Dear colleague,

When a Rydberg configuration comes close in zeroth-order energy to the valence configuration that describes an excited state of N₂ in your plasma, one denominator of the second-order energy approaches zero. A level shift moves that denominator away from zero, but it alters every other term too. I shall derive the correction for this alteration, and the error that remains, first from a stationary functional and then from partitioning and the poles of the resolvent. After that I set out what each route assumes and put numbers to a model.

1. Conventions and the result

Hold the nuclei fixed and take a finite orthonormal set of electronic configurations |0⟩, |1⟩, …, |n⟩, with |0⟩ the valence configuration. Write the Hamiltonian as H = H₀ + λV, where H₀ and V are Hermitian and H₀|k⟩ = εₖ|k⟩. The real number λ counts orders and is set to 1 in numerical values. The gaps are Dₖ = εₖ − ε₀. The couplings are V₀ₖ = ⟨0|V|k⟩, with complex conjugates Vₖ₀. Since |0⟩ is an excited configuration, a gap may have either sign. Every sum Σ runs over k = 1, …, n.

The projector Q = 1 − |0⟩⟨0| selects the other configurations, whose span I call the outer space. In that space D is the diagonal operator with entries Dₖ, and v = QV|0⟩ is the vector with components Vₖ₀. The Rayleigh–Schrödinger first-order wave function and second-order energy are

ψ₁ = −Σ |k⟩ Vₖ₀/Dₖ,   E₂ = −Σ |V₀ₖ|²/Dₖ.   (1)

A real shift s, which is an energy, replaces each Dₖ by Dₖ + s:

ψ₁(s) = −Σ |k⟩ Vₖ₀/(Dₖ + s),
E₂(s) = ⟨v|ψ₁(s)⟩ = −Σ |V₀ₖ|²/(Dₖ + s).   (2)

Written without an argument, ψ₁ and E₂ mean the unshifted quantities. I take all Dₖ and all Dₖ + s to be nonzero; section 4 says which step needs which condition.

By an imaginary shift of size σ > 0 I mean the average of (2) over s = iσ and s = −iσ. For real couplings this is the real part of ψ₁(iσ). The average of 1/(Dₖ + iσ) and 1/(Dₖ − iσ) is Dₖ/(Dₖ² + σ²), so the wave function and energy become

χ = −Σ |k⟩ Vₖ₀ Dₖ/(Dₖ² + σ²),
G(σ) = ⟨v|χ⟩ = −Σ |V₀ₖ|² Dₖ/(Dₖ² + σ²).   (3)

To judge these altered wave functions we use the energy that they give with the unshifted Hamiltonian. Take a state Ψ = |0⟩ + λφ + O(λ²), with all its corrections in the outer space. In ⟨Ψ|(H − ε₀ − λV₀₀)|Ψ⟩ the terms of order 1 and λ vanish. The λ² part of Ψ drops out at order λ², because (H₀ − ε₀)|0⟩ = 0. Dividing by ⟨Ψ|Ψ⟩ = 1 + O(λ²) gives

⟨Ψ|H|Ψ⟩/⟨Ψ|Ψ⟩ = ε₀ + λV₀₀ + λ²J[φ] + O(λ³),   (4)

J[φ] = ⟨φ|D|φ⟩ + ⟨φ|v⟩ + ⟨v|φ⟩.   (5)

J is the Hylleraas functional, and it contains no shift. For the real shift the result to be proved has two parts:

E₂(s) − s⟨ψ₁(s)|ψ₁(s)⟩ = J[ψ₁(s)],   (A1)

J[ψ₁(s)] − E₂ = Σ |V₀ₖ|² s²/[Dₖ(Dₖ + s)²].   (A2)

The left side of (A1) is the corrected energy. For the imaginary shift the amplitudes in χ have no pole at any real gap, and the corresponding statements are

G(σ) − σ² Σ |V₀ₖ|² Dₖ/(Dₖ² + σ²)² = J[χ],   (B1)

J[χ] − E₂ = Σ |V₀ₖ|² σ⁴/[Dₖ(Dₖ² + σ²)²].   (B2)

2. First route: a stationary functional and its residual

For any vector φ in the outer space define the residual r = Dφ + v, the amount by which φ fails to solve the unshifted first-order equation Dφ + v = 0. The first two terms of (5) add up to ⟨φ|r⟩, so

J[φ] = ⟨v|φ⟩ + ⟨φ|r⟩.   (6)

Now change φ by a vector η. Since D is Hermitian, multiplying out (5) gives

J[φ + η] = J[φ] + ⟨η|r⟩ + ⟨r|η⟩ + ⟨η|D|η⟩.   (7)

The terms linear in η vanish if r = 0. If r ≠ 0, a small real multiple of r taken as η makes them nonzero. Thus J has one stationary point, φ = −D⁻¹v = ψ₁, and by (6) its value there is ⟨v|ψ₁⟩ = E₂.

Apply (7) at this stationary point, with η = φ − ψ₁ and φ arbitrary. The linear terms are absent, and J[φ] = E₂ + ⟨η|D|η⟩. The residual of φ is r = D(φ − ψ₁) = Dη, so η = D⁻¹r and

J[φ] = E₂ + ⟨r|D⁻¹|r⟩.   (8)

Equations (6) and (8) express the same number in two ways. It remains to find the residual that each kind of shift leaves.

For the real shift, add s⟨φ|φ⟩ to J; for s > 0 this is a penalty on large amplitudes. The sum has the form (5) with D + s in place of D. By the argument just given it is stationary where (D + s)φ + v = 0, that is, at the ψ₁(s) of (2). Moving the shift to the other side of this equation gives the residual:

r = Dψ₁(s) + v = −sψ₁(s).   (9)

Put (9) into (6). The first term is E₂(s) and the second is −s⟨ψ₁(s)|ψ₁(s)⟩, which proves (A1). Put (9) into (8) instead:

J[ψ₁(s)] − E₂ = s²⟨ψ₁(s)|D⁻¹|ψ₁(s)⟩.

The component k of ψ₁(s) has squared modulus |V₀ₖ|²/(Dₖ + s)², and D⁻¹ multiplies it by 1/Dₖ. The sum over k is (A2).

For the imaginary shift, put the penalty on the squared residual and minimise ⟨r|r⟩ + σ²⟨φ|φ⟩. With cₖ the components of φ, this is a sum of independent terms. Completing the square in each gives

|Dₖcₖ + Vₖ₀|² + σ²|cₖ|²
= (Dₖ² + σ²) |cₖ + Vₖ₀Dₖ/(Dₖ² + σ²)|² + σ²|V₀ₖ|²/(Dₖ² + σ²).

The factor Dₖ² + σ² is positive for either sign of the gap. The minimum therefore lies at cₖ = −Vₖ₀Dₖ/(Dₖ² + σ²), which is the χ of (3). From (|Dₖ| − σ)² ≥ 0 we have Dₖ² + σ² ≥ 2σ|Dₖ|, and hence

|cₖ| ≤ |V₀ₖ|/(2σ),

with equality at |Dₖ| = σ. The amplitudes are bounded for all real gaps and have no poles. The residual of χ has the components

rₖ = Dₖcₖ + Vₖ₀ = σ²Vₖ₀/(Dₖ² + σ²).   (10)

In (6) the first term is now G(σ), and the second is Σ cₖ*rₖ = −σ² Σ |V₀ₖ|² Dₖ/(Dₖ² + σ²)², where the star denotes the complex conjugate. This proves (B1). In (8) the last term is Σ |rₖ|²/Dₖ, which by (10) is the right side of (B2).

3. Second route: partitioning and the poles of the resolvent

This route starts from an eigenvalue problem and uses nothing from section 2. Put the shift into the Hamiltonian itself:

H(t) = H₀ + tA + λV.

Here t is real, A|0⟩ = 0, and A|k⟩ = aₖ|k⟩ in the outer space, with real numbers aₖ to be chosen so that no Dₖ + taₖ is zero. Write an eigenvalue of H(t) as ε₀ + ω and its eigenvector as Ψ = |0⟩ + Φ, with Φ in the outer space. Projecting the eigenvalue equation on |0⟩ and on the outer space gives

ω = λV₀₀ + λ⟨v|Φ⟩,
(D + tA + λQVQ − ω)Φ = −λv.

Solve the second equation for Φ and insert it in the first. The result is the Brillouin–Wigner equation in partitioned form:

ω = λV₀₀ − λ²⟨v|(D + tA + λQVQ − ω)⁻¹|v⟩.   (11)

The inverse operator, the resolvent of the outer space up to sign, exists near λ = ω = 0 because D + tA is invertible. At λ = 0 the difference of the two sides of (11) has derivative 1 with respect to ω. The implicit function theorem then gives one solution ω that vanishes at λ = 0 and is analytic in λ and t. Both ω and λQVQ are of order λ, so at leading order they drop out of the resolvent:

Φ = λφ(t) + O(λ²),   φ(t) = −(D + tA)⁻¹v,
ω = λV₀₀ + λ²f(t) + O(λ³),   f(t) = −Σ |V₀ₖ|²/(Dₖ + taₖ).   (12)

Next take the shift out of the energy. For a nondegenerate eigenvalue of a Hermitian operator, the Hellmann–Feynman theorem gives ∂ω/∂t = ⟨Ψ|A|Ψ⟩/⟨Ψ|Ψ⟩. Since H = H(t) − tA,

⟨Ψ|H|Ψ⟩/⟨Ψ|Ψ⟩ = ε₀ + ω − t ∂ω/∂t.   (13)

Expand the left side by (4) and the right side by (12). Analyticity allows us to differentiate the series term by term. With a prime for the derivative of a function with respect to its argument, the coefficients of λ² give

J[φ(t)] = f(t) − t f′(t).   (14)

Choose aₖ = 1 and t = s. Then φ(t) is ψ₁(s), f(t) is E₂(s), and

E₂′(s) = Σ |V₀ₖ|²/(Dₖ + s)² = ⟨ψ₁(s)|ψ₁(s)⟩.

Equation (14) becomes (A1). It also shows that the corrected energy is the tangent to the curve E₂(s), followed back to zero shift.

Choose instead aₖ = 1/Dₖ and t = σ². Since 1/(Dₖ + σ²/Dₖ) = Dₖ/(Dₖ² + σ²), we now have φ(t) = χ and f(t) = G(σ). The operation t d/dt equals (σ/2) d/dσ, so

J[χ] = G(σ) − (σ/2)G′(σ).

Differentiating (3) gives G′(σ) = 2σ Σ |V₀ₖ|² Dₖ/(Dₖ² + σ²)², and (B1) follows.

The remaining errors come from the residue theorem. Continue the shift to a complex variable w, so that E₂(w) = −⟨v|(D + w)⁻¹|v⟩. This function has simple poles on the real axis at w = −Dₖ, where configuration k contributes the residue −|V₀ₖ|², and it falls off at least as fast as 1/|w|. For s = 0 there is nothing to prove in (A2). For s ≠ 0 consider

E₂(w) s²/[w(w − s)²].

This falls off at least as fast as 1/|w|⁴, so its integral around a circle vanishes as the radius grows, and its residues add up to zero. They are:

at w = 0:   E₂;

at w = s:   s² d[E₂(w)/w]/dw taken at w = s, which is sE₂′(s) − E₂(s);

at w = −Dₖ:   −|V₀ₖ|² s²/[(−Dₖ)(Dₖ + s)²].

Setting their sum to zero gives

E₂(s) − sE₂′(s) = E₂ + Σ |V₀ₖ|² s²/[Dₖ(Dₖ + s)²].   (15)

By (14) the left side is J[ψ₁(s)], so this is (A2).

For the imaginary shift, place double poles at both iσ and −iσ and consider

E₂(w) σ⁴/[w(w² + σ²)²].

The circle at infinity again contributes nothing. The residue at w = 0 is E₂, and configuration k contributes |V₀ₖ|² σ⁴/[Dₖ(Dₖ² + σ²)²] at w = −Dₖ. At w = iσ the residue is the derivative of σ⁴E₂(w)/[w(w + iσ)²]. Differentiating in turn the factors E₂(w), 1/w and 1/(w + iσ)² gives

(iσ/4)E₂′(iσ) − E₂(iσ)/4 − E₂(iσ)/4.

The residue at −iσ follows by changing the sign of i. By definition G(σ) = [E₂(iσ) + E₂(−iσ)]/2, and so G′(σ) = (i/2)[E₂′(iσ) − E₂′(−iσ)]. The two residues together are therefore (σ/2)G′(σ) − G(σ), and the vanishing of the full sum gives

G(σ) − (σ/2)G′(σ) = E₂ + Σ |V₀ₖ|² σ⁴/[Dₖ(Dₖ² + σ²)²].   (16)

This is (B2). The absence of poles in χ has a geometric reason on this route. The poles of (D + w)⁻¹ lie on the real axis, so a changing gap can carry one of them onto a real point s, but it cannot bring one closer than σ to the points ±iσ.

4. What each route assumes

Both routes assume a finite orthonormal basis, Hermitian H₀ and V, and a reference |0⟩ that is an eigenvector of H₀. Both hold the basis, the gaps and the couplings fixed when the shift changes. Both concern the coefficient of λ²: the differences (A2) and (B2) are measured from E₂, and not from an eigenvalue of H.

The first route uses the quadratic form J and linear equations for the amplitudes. It needs no eigenvector of H and no power series beyond the one in (4) that gives J its meaning. Its proof of (A1) goes through (6), which contains no inverse of D. Thus (A1) needs Dₖ + s ≠ 0 and remains true when a gap is zero, while (B1) holds for all real gaps. The proofs of (A2) and (B2) go through (8) and need every Dₖ ≠ 0, as E₂ itself does.

The first route assumes stationarity and makes no assumption about a minimum of J. If all gaps are positive, the last term of (8) cannot be negative, and both corrected energies are upper bounds to E₂. A coupled Rydberg configuration below the valence one contributes a negative term to (A2) and (B2), and the bound is then no longer guaranteed.

This route also shows what happens if the shifted equation is solved incompletely. Suppose that (D + s)φ + v equals a nonzero vector d. The residual is then r = d − sφ, and (6) gives

J[φ] = ⟨v|φ⟩ − s⟨φ|φ⟩ + ⟨φ|d⟩.

The short formula (A1) thus assumes d = 0; otherwise it misses the term ⟨φ|d⟩.

The second route assumes that ε₀ is a nondegenerate level of H₀ + tA, which is the condition Dₖ + taₖ ≠ 0. It needs this for the implicit function theorem and for the Hellmann–Feynman theorem. It uses a true eigenvector of H(t) for small λ, but it compares Taylor coefficients and so does not require the series to converge at λ = 1. In return it yields (13), which removes the shift from the expectation value at every order in λ.

For the imaginary shift the second route starts with Dₖ ≠ 0, because aₖ = 1/Dₖ. It reaches a zero gap afterwards by continuity, since both sides of (B1) are continuous in every Dₖ. Its contour argument assumes that no pole −Dₖ coincides with 0 or s, and it uses the finite basis to enclose all poles in one circle. The signs of the gaps never enter that argument.

5. A model of a valence state near a Rydberg configuration

The results are sums over configurations, so we can read them term by term. Define

eₖ = −|V₀ₖ|²/Dₖ,   pₖ = s/(Dₖ + s),   qₖ = σ²/(Dₖ² + σ²).

The uncorrected terms in (2) and (3) are eₖ(1 − pₖ) and eₖ(1 − qₖ). By (A2) and (B2) the corrected terms are

eₖ(1 − pₖ²) = −|V₀ₖ|² (Dₖ + 2s)/(Dₖ + s)²,   (17)

eₖ(1 − qₖ²) = −|V₀ₖ|² Dₖ(Dₖ² + 2σ²)/(Dₖ² + σ²)².   (18)

The correction squares the fractional error of each term. For s > 0 this reduces the error when Dₖ > 0 or Dₖ < −2s, and enlarges it when −2s < Dₖ < 0. In the middle of that interval (17) has a double pole. For the imaginary shift, 0 < qₖ < 1 at every nonzero gap, so the correction reduces the error of each term. Moreover, (18) is 1 + qₖ times the uncorrected term, whose magnitude is at most |V₀ₖ|²/(2σ). The magnitude of (18) therefore cannot exceed |V₀ₖ|²/σ.

Take a model with two outer configurations, whose parameters are assumed and are not data for N₂. The Rydberg configuration |1⟩ has an assumed coupling V₀₁ = 0.05 eV and a variable gap D₁ = Δ. A remote configuration |2⟩ has an assumed coupling V₀₂ = 1 eV and an assumed gap D₂ = 10 eV. Choose s = 0.5 eV and σ = 0.5 eV.

The remote configuration contributes −100 meV to E₂. The real shift raises this term by 4.76 meV before correction and by 0.227 meV after it. The imaginary shift raises it by 0.249 meV before correction and by 6.22 × 10⁻⁴ meV after it.

For comparison with the Rydberg term, diagonalise the block of |0⟩ and |1⟩ alone, without a shift and with V₀₀ = V₁₁ = 0. Its eigenvalues, measured from ε₀, obey ω(ω − Δ) = |V₀₁|². For Δ ≠ 0 the root that vanishes with the coupling is

ω = (Δ/2)[1 − √(1 + 4|V₀₁|²/Δ²)].   (19)

Each line below gives, in meV, the unshifted Rydberg term e₁, the corrected terms (17) and (18), and the root (19).

Δ = 2 eV:  unshifted −1.25,  real −1.20,  imaginary −1.25,  root −1.25
Δ = 0.01 eV:  unshifted −250,  real −9.71,  imaginary −0.200,  root −45.2
Δ = −0.01 eV:  unshifted 250,  real −10.3,  imaginary 0.200,  root 45.2
Δ = −0.45 eV:  unshifted 5.56,  real −550,  imaginary 3.86,  root 5.49
Δ = −2 eV:  unshifted 1.25,  real 1.11,  imaginary 1.25,  root 1.25

Both shifts remove the divergence at Δ = 0. The real shift moves it to Δ = −s, and at Δ = −0.45 eV its corrected term has the opposite sign to the root and more than fifty times the magnitude. The corrected term for the imaginary shift stays within ±5 meV at every gap.

A sharp peak at $|\Delta| = s$ and a dip at $|\Delta| = 2s$ mark the double pole and the change of sign of (17) for a Rydberg configuration below the valence one, while (18) passes smoothly under its bound. The figure shows the magnitudes of e₁, (17), (18) and the root (19) against |Δ| for V₀₁ = 0.05 eV, s = 0.5 eV and σ = 0.5 eV; only that of (17) depends on the sign of Δ. At the smallest gaps e₁ grows without limit and the root approaches |V₀₁| in magnitude, while both corrected terms fall well short of it.

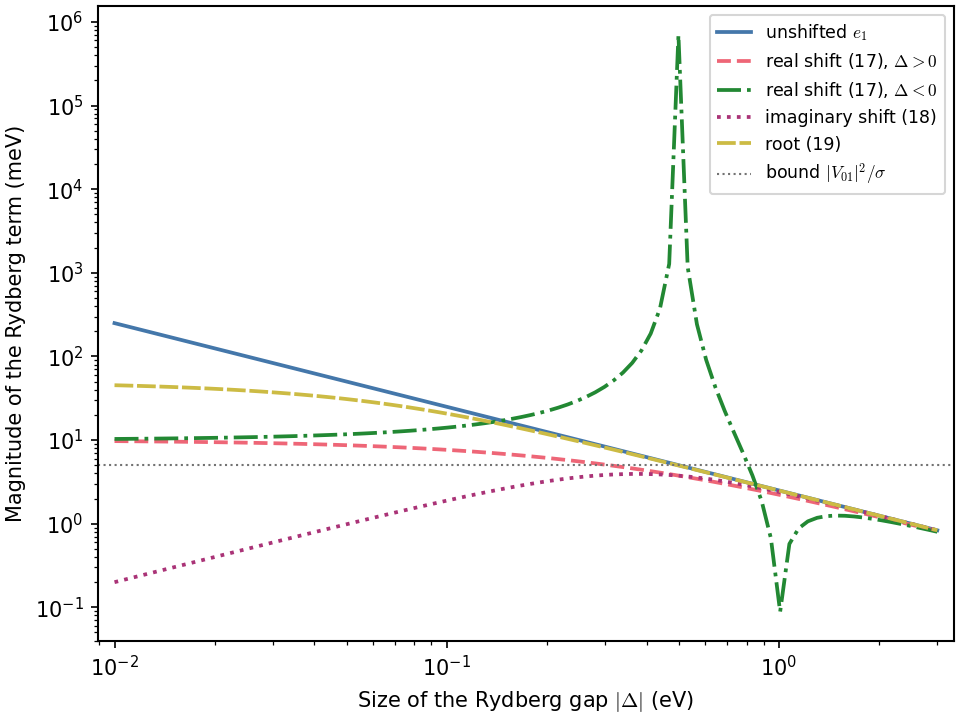

At Δ = 0 the two eigenvalues of the block are ±|V₀₁|, a splitting of 100 meV. There (17) gives −2|V₀₁|²/s = −10 meV, which depends on the chosen shift, and (18) gives zero. Neither is an eigenvalue of the block.

With best regards